# Width of an unlabelled peak

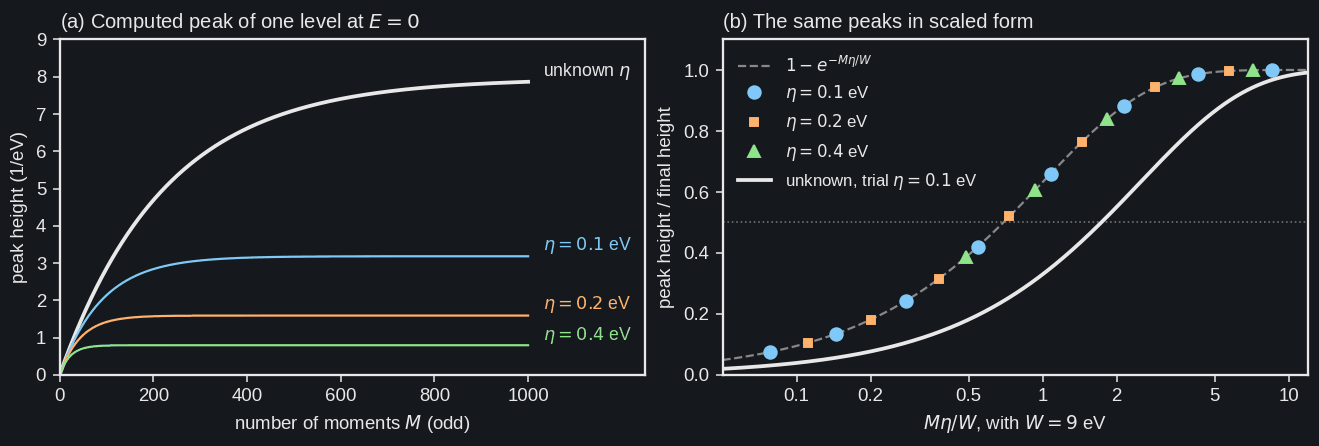

The white run in (a) has lost its label: I no longer know which broadening $\eta$ went into it. All four runs compute the same thing, the density of states at $E=0$ from a level at exactly that energy. The level is broadened into a Lorentzian of half-width $\eta$, and the Lorentzian is built from $M$ Chebyshev moments. The energy scale of the expansion is $W=9$ eV.

At the right edge of (a), white stands about 2.5 times as high as blue. Two explanations come to mind:

1. The width is still 0.1 eV, but 2.5 levels' worth of weight sits at zero, perhaps from a normalization slip.
2. There is one level, with a smaller $\eta$.

Extra weight would multiply the blue curve by the same factor at every $M$. So I compare the two at $M=100$: white is a little below 3, blue a little above 2. That ratio is nearer 1.3 than 2.5, and towards the origin the curves merge. Explanation 1 is out.

**Why they merge.** At the centre of the level, every contributing term of the expansion adds with the same sign, and the terms shrink with order $m$ as $e^{-m\eta/W}$. For $\eta\ll W$ the sum is

$$\text{height}\approx\frac{1}{\pi\eta}\left(1-e^{-M\eta/W}\right).$$

For small $M\eta/W$ this becomes $M/(\pi W)$, and $\eta$ has dropped out. The first moments know how much weight there is, but not how wide the peak is meant to be. The width enters where the curve bends.

**Reading the bend.** Panel (b) divides each height by its own limit at large $M$, so weight no longer matters. The coloured points, with their correct widths, share the dashed curve. White was plotted with a guess, $\eta=0.1$ eV, and misses it.

The miss has a simple form. On a logarithmic axis, a wrong $\eta$ multiplies every abscissa by one factor, which slides the curve sideways without changing its shape. White does look like the dashed curve moved to the right, by the same distance low down as high up. The slide therefore measures the error in my guess.

I use the dotted line at half height. The dashed curve crosses it at $\ln 2\approx0.69$. I read the white crossing from the axis, between the ticks at 1 and 2, and divide:

$$\frac{\eta}{0.1\ \text{eV}}=\frac{0.69}{\text{white crossing}}\approx0.4 .$$

So $\eta\approx0.04$ eV.

**Check against the height.** The slide used no absolute height, so (a) can still contradict it. One level with this width should climb towards

$$\frac{1}{\pi\times0.04\ \text{eV}}\approx7.96\ \text{eV}^{-1}.$$

At $M=1000$ the exponent is $1000\times0.04/9\approx4.44$, which leaves $e^{-4.44}\approx0.012$ of the climb undone. The prediction is then $7.96\times0.988\approx7.86\ \text{eV}^{-1}$. The white line in (a) ends there as closely as I can read it, still rising very slightly. One level, then, and a narrow one.

**For the next unlabelled run.** The final height alone would have given me only weight divided by width. The bend gives the width by itself, and the height then gives the weight. This works because a single level makes all the terms add; in a trace over many levels they partly cancel, and the approach to the limit need not follow the dashed curve.

Relabel the white curve: $\eta=0.04$ eV.